\section*{Loss of film protection on nitride corner facets in self-aligned contacts}

\subsection*{Model and result}

Consider a self-aligned contact in which oxide is etched in a CHF$_3$ plasma until a Si$_3$N$_4$ gate cap and the shoulder of the adjoining Si$_3$N$_4$ spacer are uncovered. We model the cap as a plane parallel to the wafer, and the shoulder as a planar facet tilted from the wafer plane by an angle $\theta$. The cap is the case $\theta=0$, so one calculation serves both surfaces.

Time $t$ is counted from the moment of uncovering, when each surface carries a fluorocarbon film of thickness $w_0>0$. Film thickness and nitride loss are measured along the local surface normal. The film is counted in units, one unit being the material added by one sticking precursor. It holds $n_f$ units per volume, and the nitride holds $n_N$ atoms per volume. Both derivations start from five premises.

\begin{enumerate}
\item[P1.] Ions travel along the wafer normal, with flux $\Gamma_i$ per unit area of the wafer plane. Neither surface is shadowed or receives reflected ions.
\item[P2.] Neutral precursors of flux $\Gamma_n$ stick with probability $s$. They deposit $s\Gamma_n$ units per unit time and unit area of the actual surface, whatever its tilt and whether it is covered or bare.
\item[P3.] An ion that strikes film removes on average
\begin{equation}
Y(\theta)=Y_0(\cos\theta)^{-m},\qquad m>1,
\label{eq:yield}
\end{equation}
units, which do not return. This law describes the rising branch of the yield curve and is adopted for $0\le\theta\le\theta_{\max}$, where $\theta_{\max}$ is less than a right angle and does not exceed the angle of the yield maximum.
\item[P4.] An ion that strikes film removes no nitride. An ion that strikes bare nitride removes on average $Y_N(\theta)>0$ atoms. Neutrals by themselves remove neither material.
\item[P5.] Fluxes and yields are constant in time, each plane keeps its orientation, and no material moves along the surfaces.
\end{enumerate}

We call a surface \emph{protected} if its film thickens at a nonzero long-time rate and its nitride loss stays bounded. We call it \emph{eroded} if its nitride recedes at a nonzero long-time rate. Three abbreviations are used throughout:
\begin{equation}
R=\frac{s\Gamma_n}{Y_0\Gamma_i},\qquad
g(\theta)=(\cos\theta)^{1-m},\qquad
v_b(\theta)=\frac{Y_N(\theta)\,\Gamma_i\cos\theta}{n_N}.
\label{eq:defs}
\end{equation}
The result to be derived is that, for $0<\theta\le\theta_{\max}$, the facet is eroded while the cap stays protected when
\begin{equation}
\boxed{\,1<\frac{s\Gamma_n}{Y_0\Gamma_i}<(\cos\theta)^{1-m}\,}
\label{eq:window}
\end{equation}
and that inside this window the nitride of the facet recedes at the long-time rate
\begin{equation}
v=v_b(\theta)\left(1-\frac{R}{g(\theta)}\right).
\label{eq:rate}
\end{equation}

\subsection*{First derivation: material balance of a continuous film}

In this route the film is a continuum of uniform thickness $w(t)$ on each plane. Any positive thickness intercepts all the ions. We write a conservation law for the film and solve it under the constraint $w\ge0$.

\paragraph{Ion flux on the facet.}
Let the $z$ axis point away from the wafer and let the facet descend towards positive $x$. The ion flux vector and the outward normal of the facet are
\begin{equation}
\mathbf J=(0,\,0,\,-\Gamma_i),\qquad
\hat{\mathbf n}=(\sin\theta,\,0,\,\cos\theta).
\label{eq:vectors}
\end{equation}
The number of ions entering unit area of the facet per unit time is $-\mathbf J\cdot\hat{\mathbf n}=\Gamma_i\cos\theta$, and their angle of incidence from the normal is $\theta$. If all of them strike film, they remove units at the rate
\begin{equation}
Y(\theta)\,\Gamma_i\cos\theta=Y_0\Gamma_i(\cos\theta)^{1-m}=Y_0\Gamma_i\,g(\theta)
\label{eq:removal}
\end{equation}
per unit area. Tilting thus has two opposing effects: it dilutes the ions by the factor $\cos\theta$, and it raises the yield of each ion by the factor $(\cos\theta)^{-m}$. Their product $g$ obeys
\begin{equation}
g(0)=1,\qquad \frac{dg}{d\theta}=(m-1)\,g(\theta)\tan\theta .
\label{eq:slope}
\end{equation}
For $m>1$ and $0<\theta\le\theta_{\max}$ the derivative is positive, so the gain in yield outweighs the dilution and $g>1$ on the facet.

\paragraph{Conservation of film.}
Take a control volume that encloses the film above an area $A$ of the plane. It contains $n_fAw$ units. By P5 nothing crosses its side walls, so its content changes through deposition and ion removal at the top. Let $f$ be the fraction of the incoming ions that is spent on film. Dividing the balance by $A$ gives
\begin{equation}
n_f\frac{dw}{dt}=s\Gamma_n-f\,Y(\theta)\,\Gamma_i\cos\theta
=Y_0\Gamma_i\,(R-fg).
\label{eq:balance}
\end{equation}
While $w>0$ we have $f=1$. The right side is then constant, and integration gives
\begin{equation}
w(t)=w_0+\frac{Y_0\Gamma_i}{n_f}\,(R-g)\,t .
\label{eq:thickness}
\end{equation}

\paragraph{Deposition exceeds removal.}
If $R>g$, the thickness in Eq.~\eqref{eq:thickness} grows at a constant rate. No ion reaches the nitride, and by P4 none of it is lost. The surface is protected.

\paragraph{Removal exceeds deposition.}
If $R<g$, the film thins and reaches zero thickness at the clearing time
\begin{equation}
t_c=\frac{n_fw_0}{Y_0\Gamma_i\,(g-R)} .
\label{eq:clear}
\end{equation}
After this time the thickness cannot become negative. It cannot become positive again either, because at any positive thickness Eq.~\eqref{eq:balance} gives $dw/dt<0$. Hence $w$ stays at zero, and $dw/dt=0$.

Deposition continues on the bare surface by P2. We take it that the arriving units are removed with the same yield $Y(\theta)$, and that the ions not spent on them strike nitride. Setting the left side of Eq.~\eqref{eq:balance} to zero fixes the division of the ions:
\begin{equation}
f=\frac{R}{g},\qquad 1-f=1-\frac{R}{g}.
\label{eq:split}
\end{equation}
The nitride therefore loses $(1-f)Y_N\Gamma_i\cos\theta$ atoms per unit area and time. Division by $n_N$ turns this into the recession rate $v=(1-f)v_b$, which is Eq.~\eqref{eq:rate}. The surface is eroded, and its loss is
\begin{equation}
\Delta(t)=v\,(t-t_c),\qquad t\ge t_c .
\label{eq:loss}
\end{equation}
In the remaining case, $R=g$, the film keeps its initial thickness and the surface belongs to neither class.

\paragraph{Cap and facet together.}
The two surfaces have the same $R$, since they share $\Gamma_i$, $Y_0$ and $s\Gamma_n$. The cap has $g=1$ and is protected for $R>1$. The facet is eroded for $R<g(\theta)$. The three cases above exhaust the possibilities, so the pair of inequalities is necessary and sufficient. Together they are Eq.~\eqref{eq:window}, and Eq.~\eqref{eq:slope} shows that the interval is not empty.

\subsection*{Second derivation: random walk of one surface site}

In this route single particles arrive at random, and no continuous thickness is introduced. We ask how much time a small patch of nitride spends uncovered.

\paragraph{Sites and event rates.}
Divide each plane into independent sites of actual area $a$. A site carries a stack of $k=0,1,2,\dots$ film units and is bare when $k=0$. Its initial height $k_0=n_faw_0$ is taken to be a whole number. Sticking precursors and ions arrive as independent Poisson processes. A sticking precursor raises $k$ by one. An ion that meets a covered site removes the top unit with probability $Y(\theta)$, which requires $Y(\theta)\le1$, and otherwise leaves the stack unchanged.

The ion trajectories are vertical lines distributed uniformly over the wafer plane. A site is hit by those that pass through its projection on that plane. Projection shortens the side running down the slope by $\cos\theta$ and leaves the horizontal side unchanged, so the projected area is $a\cos\theta$. The rates of upward and downward steps, and their ratio, are
\begin{equation}
\lambda=s\Gamma_na,\qquad
\mu=Y(\theta)\,\Gamma_ia\cos\theta,\qquad
\rho=\frac{\lambda}{\mu}=R\,(\cos\theta)^{m-1}.
\label{eq:steps}
\end{equation}
The probabilities $P_k(t)$ of the stack heights obey the master equations
\begin{equation}
\begin{aligned}
\frac{dP_0}{dt}&=\mu P_1-\lambda P_0,\\
\frac{dP_k}{dt}&=\lambda P_{k-1}+\mu P_{k+1}-(\lambda+\mu)P_k,\qquad k\ge1 .
\end{aligned}
\label{eq:master}
\end{equation}

\paragraph{Nitride loss and bare time.}
A Poisson arrival is independent of the state in which it finds the site. Ions therefore strike bare nitride at the mean rate $P_0\Gamma_ia\cos\theta$, each removing $Y_N$ atoms on average. The site recedes by one unit of length for every $n_Na$ atoms removed. Its mean loss is thus
\begin{equation}
\langle\Delta\rangle=v_b\,B(t),\qquad B(t)=\int_0^tP_0(t')\,dt',
\label{eq:baretime}
\end{equation}
where $B$ is the mean time spent bare. Multiplying Eq.~\eqref{eq:master} by $k$ and summing gives $d\langle k\rangle/dt=\lambda-\mu(1-P_0)$. Its integral is
\begin{equation}
\langle k\rangle=k_0+(\lambda-\mu)\,t+\mu B(t).
\label{eq:mean}
\end{equation}
Both the nitride loss and the film growth follow once $B$ is known.

\paragraph{Probability of becoming bare.}
Let $u_k$ be the probability that a stack of height $k$ reaches zero before it reaches some large height $K$. The next step is upward with probability $\lambda/(\lambda+\mu)$ and downward with probability $\mu/(\lambda+\mu)$. Conditioning on that step gives
\begin{equation}
(\lambda+\mu)\,u_k=\lambda u_{k+1}+\mu u_{k-1},\qquad u_0=1,\quad u_K=0 .
\label{eq:recurrence}
\end{equation}
The trial solution $u_k=r^k$ leads to $\lambda r^2-(\lambda+\mu)r+\mu=0$, with roots $r=1$ and $r=1/\rho$. For $\rho\ne1$ the combination that meets the boundary values is
\begin{equation}
u_k=\frac{\rho^{-k}-\rho^{-K}}{1-\rho^{-K}},
\label{eq:finite}
\end{equation}
and for $\rho=1$ it is $u_k=1-k/K$. Letting $K\to\infty$ gives the probability that the site ever becomes bare:
\begin{equation}
u_k=\begin{cases}\rho^{-k},&\rho>1,\\ 1,&\rho\le1 .\end{cases}
\label{eq:ruin}
\end{equation}

\paragraph{The case $\rho>1$.}
The site becomes bare a first time with probability $\rho^{-k_0}$. Each bare spell ends with the next sticking precursor and lasts $1/\lambda$ on average. The stack then has height one, from which it returns to zero with probability $1/\rho$. Summing over successive spells gives
\begin{equation}
B(\infty)=\frac{\rho^{-k_0}}{\lambda}\sum_{j=0}^{\infty}\rho^{-j}
=\frac{\rho^{-k_0}}{\lambda-\mu}.
\label{eq:total}
\end{equation}
This is finite, so the mean nitride loss in Eq.~\eqref{eq:baretime} is bounded however long the etch lasts. By Eq.~\eqref{eq:mean} the mean stack height grows at the long-time rate $\lambda-\mu>0$. The surface is protected.

\paragraph{The case $\rho<1$.}
The site now becomes bare with certainty, and does so again after every covering. To find how often, set the time derivatives in Eq.~\eqref{eq:master} to zero. The first equation gives $\mu P_1=\lambda P_0$, and the others then give $\mu P_{k+1}=\lambda P_k$ by induction. Hence $P_k=\rho^kP_0$, and normalising the geometric series yields
\begin{equation}
P_k=(1-\rho)\,\rho^k,\qquad P_0=1-\rho,\qquad
\langle k\rangle=\frac{\rho}{1-\rho}.
\label{eq:stationary}
\end{equation}
Every height can be reached from every other, and a normalised stationary distribution exists. Under these conditions the ergodic theorem for Markov chains makes $B(t)/t$ tend to $1-\rho$. The nitride recedes at the long-time rate $v_b(1-\rho)$, and the surface is eroded. Since $\rho=R/g$, this rate is Eq.~\eqref{eq:rate}.

The same walk gives the mean time $\tau_k$ to descend from height $k$ to zero, which is finite for a chain with a stationary distribution. The descent consists of $k$ descents by one level, each with the same statistics, so $\tau_k=k\tau_1$. Conditioning on the first step from height one gives $(\lambda+\mu)\tau_1=1+\lambda\tau_2$. With $\tau_2=2\tau_1$ we find $\tau_1=1/(\mu-\lambda)$, and therefore
\begin{equation}
\tau_{k_0}=\frac{k_0}{\mu-\lambda}=\frac{n_fw_0}{Y_0\Gamma_i\,(g-R)} .
\label{eq:passage}
\end{equation}
The mean time to first exposure equals the clearing time $t_c$ of the first route.

\paragraph{The case $\rho=1$.}
The walk returns to zero with certainty, but the stationary solution $P_k=P_0$ cannot be normalised. The chain is then null recurrent, and $B(t)/t$ tends to zero. By Eqs.~\eqref{eq:baretime} and \eqref{eq:mean} the long-time rates of nitride loss and of film growth both vanish, so the surface belongs to neither class.

\paragraph{Cap and facet together.}
By Eq.~\eqref{eq:steps}, a site on the cap has $\rho=R$ and a site on the facet has $\rho=R(\cos\theta)^{m-1}$. The cap is protected and the facet eroded when the first ratio exceeds one and the second is below one:
\begin{equation}
R>1\qquad\text{and}\qquad R\,(\cos\theta)^{m-1}<1 .
\label{eq:pair}
\end{equation}
Dividing the second inequality by the positive factor $(\cos\theta)^{m-1}$ gives Eq.~\eqref{eq:window} again.

\subsection*{A model shoulder at $30^\circ$}

Take a spacer shoulder tilted by $\theta=30^\circ$ and exposed to the CHF$_3$ plasma for 60~s after it is uncovered. All parameters in the following table are assumed, so the results belong to this model and are not measured properties of the nitride or the plasma.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Ion flux & $\Gamma_i$ & 100 nm$^{-2}$\,s$^{-1}$\\
Precursor flux & $\Gamma_n$ & 1100 nm$^{-2}$\,s$^{-1}$\\
Sticking probability & $s$ & 0.02\\
Film yield at normal incidence & $Y_0$ & 0.2\\
Angular exponent & $m$ & 2.5\\
Limit of the yield law & $\theta_{\max}$ & $50^\circ$\\
Nitride yield on cap and facet & $Y_N$ & 0.5\\
Density of film units & $n_f$ & 20 nm$^{-3}$\\
Density of nitride atoms & $n_N$ & 100 nm$^{-3}$\\
Initial film thickness & $w_0$ & 2 nm\\
Site area in the second route & $a$ & 0.5 nm$^2$\\
\hline
\end{tabular}
\end{center}

Deposition supplies 22 units per nm$^2$ and second to both surfaces. In the same measure the ions can remove 20 from the cap and 24.8 from the facet. Thus $R=1.10$ and $g=1.24$, and the model lies inside the window of Eq.~\eqref{eq:window}. The film yield on the facet is 0.287, which meets the condition $Y\le1$ of the second route.

By Eq.~\eqref{eq:thickness} the film on the cap thickens at 0.100 nm/s, while that on the facet thins at 0.141 nm/s and clears after 14.2~s. From then on 11.3\,\% of the ions reaching the facet strike nitride. The facet recedes at $v=0.0491$ nm/s, compared with $v_b=0.433$ nm/s without any deposition. Equation~\eqref{eq:loss} gives a loss of $\Delta=2.25$ nm at the end of the exposure. For the normal in Eq.~\eqref{eq:vectors}, this displacement lowers the facet by $\Delta/\cos\theta=2.60$ nm at a fixed lateral position. At a fixed height it moves the facet towards the gate by $\Delta/\sin\theta=4.50$ nm.

The window can also be read as a condition on the angle. For $1<R<g(\theta_{\max})$, the equation $g(\theta)=R$ has a single solution, because $g$ increases with tilt:
\begin{equation}
\theta_c=\arccos\!\left(R^{-1/(m-1)}\right).
\label{eq:critical}
\end{equation}
Planes with $\theta<\theta_c$ are protected, and planes with $\theta_c<\theta\le\theta_{\max}$ are eroded. The model has $\theta_c=20.2^\circ$. To protect its shoulder, $R$ must rise by more than the fraction $g/R-1$, here 12.8\,\%. To protect every tilt up to $\theta_{\max}$, it must exceed 1.94.

At which tilts is a facet eroded while the cap stays protected? The plot shows the upper edge $g(\theta)$ of the window up to $\theta_{\max}=50^\circ$ for four assumed exponents $m$, and the window for each is the region between its curve and the line $R=1$. The model's ratio $R=1.10$ meets the curve for its exponent $m=2.5$ at $\theta_c=20.2^\circ$, so the steeper facets, including the shoulder at $30^\circ$, lie inside the window.

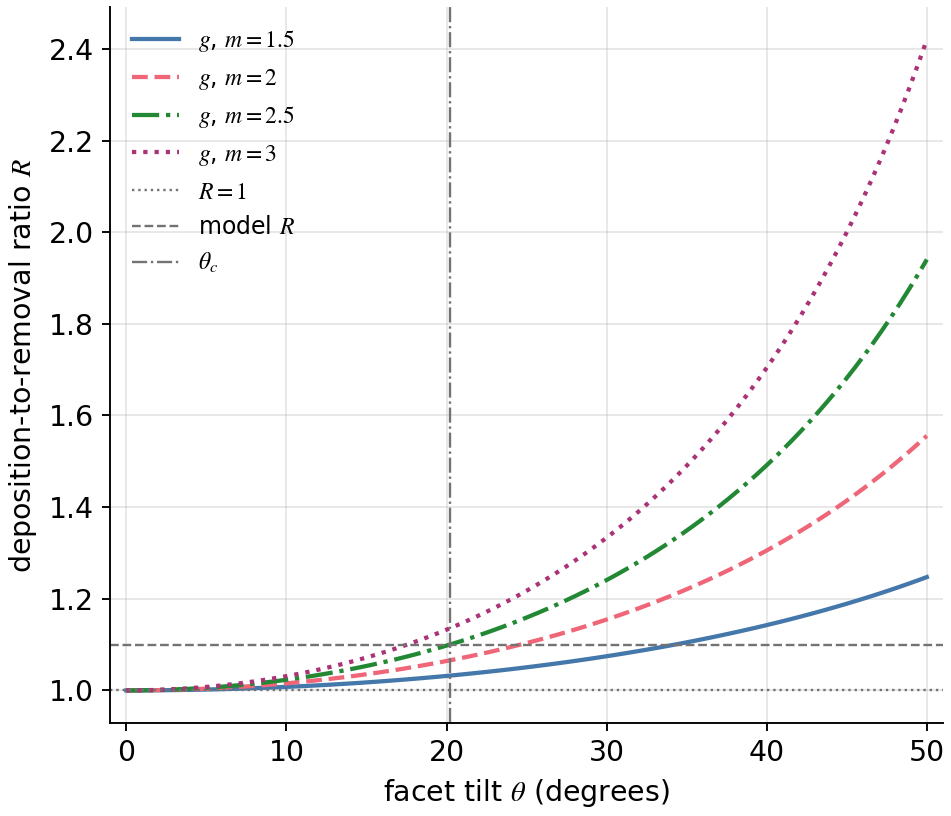

The next table gives the upper edge $g$ of the window for several tilts and assumed exponents. The lower edge is one in every case, so the window widens with both $\theta$ and $m$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $m=1.5$ & $m=2$ & $m=2.5$ & $m=3$\\
\hline
$15^\circ$ & 1.017 & 1.035 & 1.053 & 1.072\\
$30^\circ$ & 1.075 & 1.155 & 1.241 & 1.333\\
$45^\circ$ & 1.189 & 1.414 & 1.682 & 2.000\\
\hline
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
Both routes use P1 to P5 and hold for $0<\theta\le\theta_{\max}$. P1 supplies the projection factor $\cos\theta$, and P3 supplies the factor $(\cos\theta)^{-m}$. Their product explains the condition $m>1$: for $m\le1$ we would have $g\le1$, and no value of $R$ would satisfy Eq.~\eqref{eq:window}. P2 lets a single ratio $R$ describe cap and facet. P4 turns exposure into nitride loss, and P5 makes the coefficients of both calculations constant. The quantities $Y_N$, $n_N$, $n_f$ and $w_0$ set the rate and onset of the loss but do not enter the window.

\paragraph{The material balance.}
The first route adds that the film is a uniform continuum without fluctuations, and that any positive thickness shields the nitride completely. At zero thickness it needs a further rule: the ions divide into a part that removes arriving film with yield $Y(\theta)$ and a remainder that etches nitride. It assumes nothing about arrival statistics and places no upper bound on the yield.

\paragraph{The random walk.}
The second route adds independent sites of area $a$, Poisson arrivals and a whole-number initial height. It lets one unit shield a site and one ion remove at most one unit, so it requires $Y(\theta)\le1$. It needs no rule for dividing the ions, because the bare fraction follows from Eq.~\eqref{eq:stationary}. The site area cancels from $\rho$ and from $\tau_{k_0}$, so the window, the long-time rate and the mean time to first exposure are independent of it.

\paragraph{Consequences of the different premises.}
On the cap the first route gives no nitride loss, whereas the second gives the bounded mean loss $v_bB(\infty)$. The model has $k_0=20$, so a cap site is uncovered at some time with probability 0.149. Equations~\eqref{eq:baretime} and \eqref{eq:total} give a mean cap loss of 0.0743 nm for an unlimited exposure.

On the facet, solving Eq.~\eqref{eq:mean} for $B$ and using $t_c=k_0/(\mu-\lambda)$ gives
\begin{equation}
\langle\Delta\rangle=v\,(t-t_c)+v_b\,\frac{\langle k\rangle}{\mu},
\qquad
v_b\,\frac{\langle k\rangle}{\mu}\;\longrightarrow\;\frac{v_b\,\rho}{\mu-\lambda}
\quad(t\to\infty).
\label{eq:offset}
\end{equation}
The first term is the continuum loss of Eq.~\eqref{eq:loss}. The second tends to a constant, 0.273 nm in the model. At fixed fluxes and initial thickness, $\lambda$, $\mu$ and $k_0$ are proportional to $a$, so this constant and the cap loss both tend to zero as the site area grows. For any site area they stay bounded in time, and the two routes give the same window, Eq.~\eqref{eq:window}, and the same long-time erosion rate, Eq.~\eqref{eq:rate}.